# Terminal charges and their split in saturation

A charge-based transistor model assigns a charge to each terminal, and the time derivatives of these charges are the charging currents. The problems below derive the source and drain charges of a field-effect transistor in strong inversion and apply them to a polysilicon thin-film transistor.

**Conventions and premises.** The device is an n-channel transistor of width $W$ and fixed channel length $L$. The coordinate $x$ runs from the source ($x=0$) to the drain ($x=L$). The mobile charge per area is $-q(x,t)$ with $q\ge 0$, and its end values are $q(0,t)=a$ and $q(L,t)=b$, where $a>0$ and $0\le b\le a$. Terminal currents $i_D$, $i_S$ and $i_G$ count as positive when they flow into the device. The channel current $I(x,t)$ counts as positive when it flows from drain to source.

The gate capacitance per area is $C$, the threshold voltage is $V_T$, and $V(x,t)$ is the channel potential relative to the source. The gradual-channel relation is

$$q=C\,(V_{GS}-V_T-V),$$

and transport is by drift with a constant mobility $\mu$:

$$I=\mu W q\,\frac{\partial V}{\partial x}.$$

Recombination, gate leakage and overlap capacitances are left out of the model.

## Problem 1. From continuity to terminal charges

Show that the drain and source currents can be written as

$$i_D=I_0+\frac{dQ_D}{dt},\qquad i_S=-I_0+\frac{dQ_S}{dt},$$

where $I_0$ depends on the end densities $a$ and $b$, and find $Q_D$ and $Q_S$ as integrals over the channel.

### Solution

A slice of length $dx$ holds the charge $-Wq\,dx$. Current enters it at $x+dx$ and leaves it at $x$, so charge conservation gives

$$\frac{\partial I}{\partial x}=-W\frac{\partial q}{\partial t}.$$

Integration from $x$ to $L$, with $I(L,t)=i_D$, yields

$$I(x,t)=i_D+W\int_x^L\frac{\partial q(x',t)}{\partial t}\,dx'.$$

Now average over the channel. In the double integral, each position $x'$ is counted for all $x$ between $0$ and $x'$, which contributes a factor $x'$:

$$\frac1L\int_0^L I\,dx=i_D+W\int_0^L\frac{x}{L}\,\frac{\partial q}{\partial t}\,dx .$$

The left side follows from the transport law. At a given time the gate voltage is the same for all $x$, so $\partial V/\partial x=-(1/C)\,\partial q/\partial x$ and

$$I=-\frac{\mu W}{C}\,q\frac{\partial q}{\partial x}=-\frac{\mu W}{2C}\frac{\partial q^2}{\partial x}.$$

Its average is therefore fixed by the end densities:

$$I_0\equiv\frac1L\int_0^L I\,dx=\frac{\mu W}{2CL}\,(a^2-b^2).$$

Solving for $i_D$ gives the required form with

$$Q_D=-W\int_0^L\frac{x}{L}\,q\,dx .$$

For the source, $i_S=-I(0,t)$. Integrating the continuity equation from $0$ to $x$ and averaging in the same way gives

$$I(0,t)=I_0+W\int_0^L\Bigl(1-\frac xL\Bigr)\frac{\partial q}{\partial t}\,dx,$$

and hence

$$Q_S=-W\int_0^L\Bigl(1-\frac{x}{L}\Bigr)q\,dx .$$

The two weights add to one, so $Q_S+Q_D$ is the whole channel charge. The derivation did not require slow voltages: the two current equations hold for any $q(x,t)$ that obeys the stated continuity and transport laws.

## Problem 2. The steady density profile

Find $q(x)$ in the steady state for given end densities with $b<a$, and express the position $x$ through the local density $q$.

### Solution

In the steady state $I$ does not depend on $x$ and equals $I_0$. The transport law then reads

$$\frac{d q^2}{dx}=-\frac{2C I_0}{\mu W}=-\frac{a^2-b^2}{L}.$$

Thus $q^2$ falls linearly from $a^2$ to $b^2$:

$$q(x)=\sqrt{a^2-(a^2-b^2)\frac{x}{L}} .$$

Solved for the position, this becomes

$$\frac{x}{L}=\frac{a^2-q^2}{a^2-b^2},\qquad dx=-\frac{2L\,q\,dq}{a^2-b^2}.$$

The density can therefore serve as the integration variable. As $x$ runs from source to drain, $q$ runs from $a$ down to $b$, and the minus sign in $dx$ is absorbed when the limits are exchanged.

The quasi-static model uses this profile at every instant, with the momentary values of $a$ and $b$. The charges then become functions of the terminal voltages.

## Problem 3. The whole channel charge

Calculate $|Q_I|=|Q_S+Q_D|$ for the steady profile.

### Solution

With $q$ as the variable,

$$|Q_I|=W\int_0^L q\,dx=\frac{2WL}{a^2-b^2}\int_b^a q^2\,dq=\frac{2WL}{3}\,\frac{a^3-b^3}{a^2-b^2}.$$

Both differences contain the factor $a-b$. Cancelling it leaves

$$|Q_I|=\frac23\,WL\,\frac{a^2+ab+b^2}{a+b}.$$

For $b\to a$ this tends to $WLa$, the charge of a uniform channel. For $b=0$ it is $\tfrac23WLa$.

## Problem 4. The drain and source charges in closed form

Calculate $|Q_D|$ and $|Q_S|$ for the steady profile. Show that the drain share $|Q_D|/|Q_I|$ rises steadily with $r=b/a$, and find its values at $r=0$ and $r=1$.

### Solution

**The integral.** Inserting $x/L$ and $dx$ from Problem 2 into $Q_D$ gives

$$|Q_D|=\frac{2WL}{(a^2-b^2)^2}\int_b^a (a^2-q^2)\,q^2\,dq .$$

The integral is

$$\frac{a^2(a^3-b^3)}{3}-\frac{a^5-b^5}{5}=\frac{2a^5-5a^2b^3+3b^5}{15}.$$

The numerator has a double zero at $a=b$ and factorises as

$$2a^5-5a^2b^3+3b^5=(a-b)^2\,(2a^3+4a^2b+6ab^2+3b^3).$$

Since $(a^2-b^2)^2=(a-b)^2(a+b)^2$, the factor $(a-b)^2$ cancels:

$$\boxed{|Q_D|=\frac{2}{15}\,WL\,\frac{2a^3+4a^2b+6ab^2+3b^3}{(a+b)^2}}$$

**The source charge.** Reflecting the channel, $x\to L-x$, exchanges the two weights and the two end densities, and it maps the linear course of $q^2$ onto itself. Exchanging $a$ and $b$ in the boxed formula therefore gives

$$|Q_S|=\frac{2}{15}\,WL\,\frac{3a^3+6a^2b+4ab^2+2b^3}{(a+b)^2}.$$

**The share.** Dividing $|Q_D|$ by $|Q_I|$ and setting $b=ra$ yields

$$s(r)=\frac{|Q_D|}{|Q_I|}=\frac{2+4r+6r^2+3r^3}{5(1+r)(1+r+r^2)} .$$

Its derivative is

$$\frac{ds}{dr}=\frac{r\,(4+7r+4r^2)}{5(1+r)^2(1+r+r^2)^2},$$

which is positive for $r>0$. The share thus rises from $s(0)=\tfrac25$ to $s(1)=\tfrac12$.

The definition of $Q_D$ gives this share a geometric meaning. It is the mean of $x/L$ weighted with the charge density, that is, the position of the centre of the channel charge. A uniform channel has its centre in the middle. A channel that thins out towards the drain has its centre nearer to the source, and the drain share falls accordingly.

## Problem 5. Saturation and its capacitances

Let $V_{GT}=V_{GS}-V_T>0$. Take as a premise that for $V_{DS}\ge V_{GT}$ the drain-end density is $b=0$ and the excess drain voltage drops over a region of zero length.

(a) Find the terminal charges in saturation.

(b) Find $C_{DG}=-\partial Q_D/\partial V_G$ and $C_{GD}=-\partial Q_G/\partial V_D$ in saturation, at fixed source voltage.

(c) Show that $\partial Q_D/\partial V_D$ is continuous at the onset of saturation.

### Solution

**(a)** The source-end density is $a=CV_{GT}$. With $b=0$ the closed forms reduce to

$$Q_D=-\frac{4}{15}WLC\,V_{GT},\qquad Q_S=-\frac{2}{5}WLC\,V_{GT},\qquad Q_I=-\frac23WLC\,V_{GT}.$$

The drain holds 40 percent of the channel charge and the source holds 60 percent.

**(b)** Differentiating $Q_D$ with respect to the gate voltage gives

$$C_{DG}=\frac{4}{15}\,WLC .$$

With fixed charges held constant, neutrality makes the gate charge $Q_G=-Q_I+\text{const}$. In saturation $Q_I$ does not depend on $V_D$, so $C_{GD}=0$. The two capacitances differ: a change of gate voltage drives a charging current through the drain, while a change of drain voltage drives none through the gate.

**(c)** Below saturation $b=C(V_{GT}-V_{DS})$, so $\partial b/\partial V_D=-C$. Since $Q_D=-|Q_D|$, it follows that

$$\frac{\partial Q_D}{\partial V_D}=C\,\frac{\partial |Q_D|}{\partial b}=\frac{2}{15}\,WLC\,\frac{b\,(8a^2+9ab+3b^2)}{(a+b)^3}.$$

This tends to zero for $b\to0$, which is its value in saturation. The drain charge therefore joins the saturated branch without a kink.

The drain voltage, in units of the fixed overdrive $V_{GT}$, runs along the horizontal axis, and the curves show the magnitudes of the source and drain charges in units of $WLC\,V_{GT}$. Both start at $\tfrac12$ and separate as the drain voltage rises, because the drain charge falls more strongly. They level off smoothly at $V_{DS}=V_{GT}$ and stay at $\tfrac25$ for the source and $\tfrac{4}{15}$ for the drain.

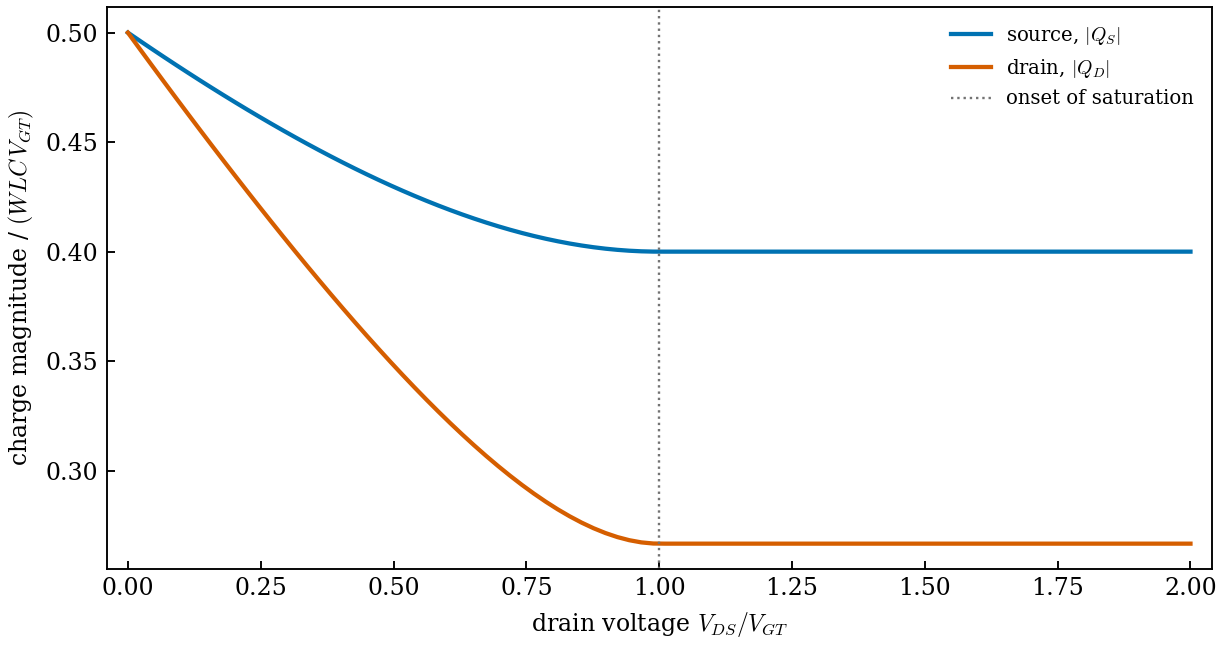

## Problem 6. A polysilicon thin-film transistor in saturation

Consider a model of an n-channel low-temperature polysilicon thin-film transistor with $W=$ 10 µm, $L=$ 5 µm and a gate oxide 100 nm thick. The assumed parameters are a relative oxide permittivity of 3.9, a threshold voltage of 1.5 V and a mobility of 80 cm²/(V s). The grains and their boundaries are represented by this one uniform mobility. Trapped charge is taken as constant and is contained in $V_T$. The film has no body contact, and its charge changes through the mobile electrons alone.

(a) At $V_{GS}=$ 6 V, find the channel charge, the drain charge and the drain share for $V_{DS}=0$, 1.5 V, 3 V and 8 V.

(b) At $V_{DS}=$ 8 V the gate voltage rises from 4 V to 6 V. The device is in a steady state before and after the rise. Find the charge that enters through each terminal beyond the time integral of the transport current $I_0$.

(c) The rise is linear and takes 20 ns. Find the terminal currents just before its end in the quasi-static model.

### Solution

**(a)** The capacitance per area is $C=\varepsilon_r\varepsilon_0/t_{ox}=$ 3.45 × 10⁻⁴ F/m². The overdrive is $V_{GT}=$ 4.50 V, so the source-end density is $a=CV_{GT}=$ 0.00155 C/m². The ratio of the end densities is $r=1-V_{DS}/V_{GT}$ below saturation and $r=0$ in saturation. The highest drain voltage in the list exceeds $V_{GT}$, so it belongs to saturation. The formulas of Problems 3 and 4 give:

| $V_{DS}$ (V) | $r$ | $\lvert Q_I\rvert$ (C) | $\lvert Q_D\rvert$ (C) | Drain share (percent) |
|---|---|---|---|---|
| 0 | 1 | 7.77 × 10⁻¹⁴ | 3.88 × 10⁻¹⁴ | 50.0 |
| 1.5 | 0.667 | 6.56 × 10⁻¹⁴ | 3.07 × 10⁻¹⁴ | 46.7 |
| 3 | 0.333 | 5.61 × 10⁻¹⁴ | 2.40 × 10⁻¹⁴ | 42.7 |
| 8 | 0 | 5.18 × 10⁻¹⁴ | 2.07 × 10⁻¹⁴ | 40.0 |

**(b)** The drain voltage exceeds the overdrive throughout the rise, so $b=0$ at all times. Integrating the current equations of Problem 1 over the transition gives

$$\int (i_D-I_0)\,dt=\Delta Q_D=-\frac{4}{15}WLC\,\Delta V_{GS},\qquad \int (i_S+I_0)\,dt=\Delta Q_S=-\frac25WLC\,\Delta V_{GS}.$$

The values are $\Delta Q_D=$ −9.21 × 10⁻¹⁵ C and $\Delta Q_S=$ −1.38 × 10⁻¹⁴ C. The minus signs mean that, compared with the transport current alone, 5.75 × 10⁴ fewer electrons leave through the drain and 8.62 × 10⁴ more enter through the source. By neutrality the gate receives 2.30 × 10⁻¹⁴ C.

The steady profile was needed at the two end states alone, because the current equations hold during the transition as well. The result is thus independent of the shape of the rise between the two steady states, within the premises of the model.

An even split of the same channel charge would assign $\tfrac13WLC\,\Delta V_{GS}$ to each side. Relative to the derived values, this overstates the drain charge by a factor $\tfrac54$ and reduces the source charge to $\tfrac56$ of its value.

**(c)** The gate voltage rises at the rate $\dot V=$ 1.00 × 10⁸ V/s. In saturation the transport current is

$$I_0=\frac{\mu W C}{2L}\,V_{GT}^2,$$

which is 5.594 × 10⁻⁵ A at the end of the rise. The charging terms follow from the time derivatives of the charges in Problem 5:

$$i_D=I_0-\frac{4}{15}WLC\,\dot V,\qquad i_S=-I_0-\frac25WLC\,\dot V,\qquad i_G=\frac23WLC\,\dot V .$$

The results are $i_D=$ 5.548 × 10⁻⁵ A, $i_S=$ −5.663 × 10⁻⁵ A and $i_G=$ 1.151 × 10⁻⁶ A. The three currents add to zero. The drain current lies below the transport current and the source current exceeds it in magnitude: more electrons enter at the source than leave at the drain, and the difference builds up the channel. The two deviations stand in the ratio $\tfrac{4}{15}:\tfrac{2}{5}=2:3$, which is the split of the channel charge in saturation.